**Subject: Which contact for the lowest current noise?**

Hi Leila,

Your choice depends on the bias, so fix that first. The figure shows the calculated white noise for coherent, non-interacting electrons, with chosen, energy-independent transmissions and both reservoirs held at 300 K. At your operating voltage, go up from the axis and take the first curve you meet.

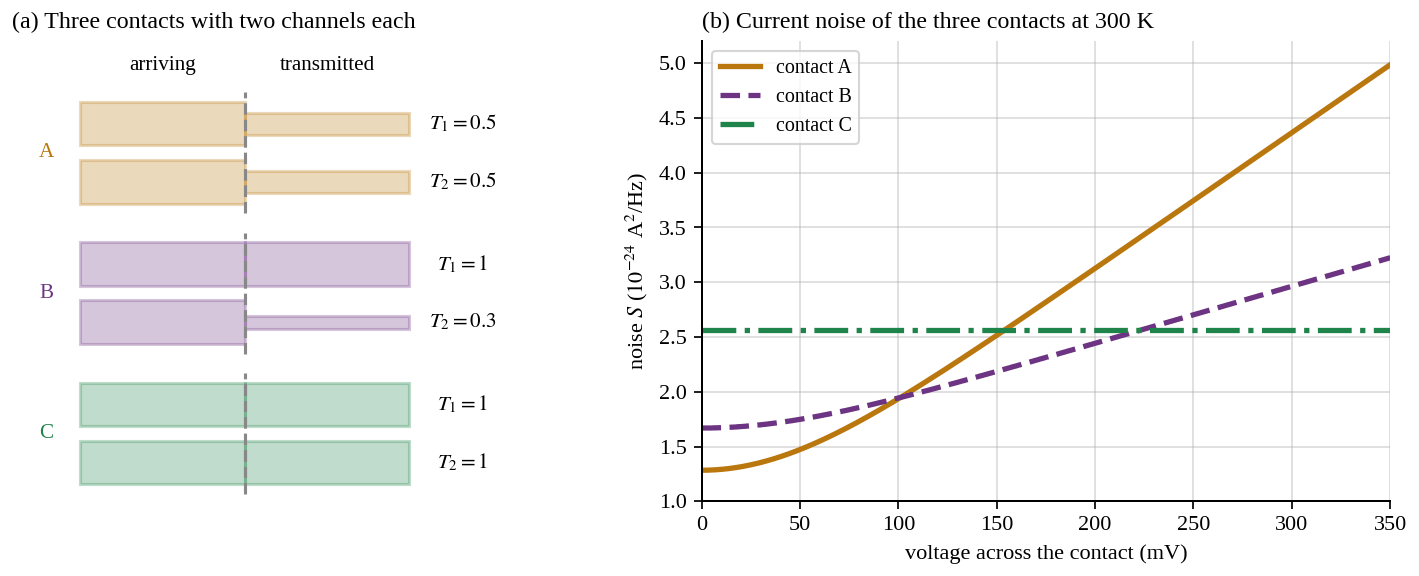

**Lowest noise**

- **A** for small bias, up to about 100 mV.
- **B** from there until the purple dashed curve meets the green line.
- **C** beyond that meeting point.

The orange–green crossing changes nothing, since B lies below both there.

The order at the left edge follows $\sum T_n$ (Johnson noise). The slopes at the right follow $\sum T_n(1-T_n)$, which is 0.50 for A, 0.21 for B and zero for C. The most open contact therefore starts noisiest and ends quietest.

**If you need signal over noise**

Then take C at any nonzero bias. Look at the orange–purple crossing: A and B are equally noisy, yet B carries 1.3 times the current. C carries twice A's current at the same voltage, which outweighs its higher noise even at the left edge, where $\sqrt{S}$ is only $\sqrt{2}$ times A's.

Telegraph and $1/f$ noise would come on top, so measure above their range.

Best,
Tomasz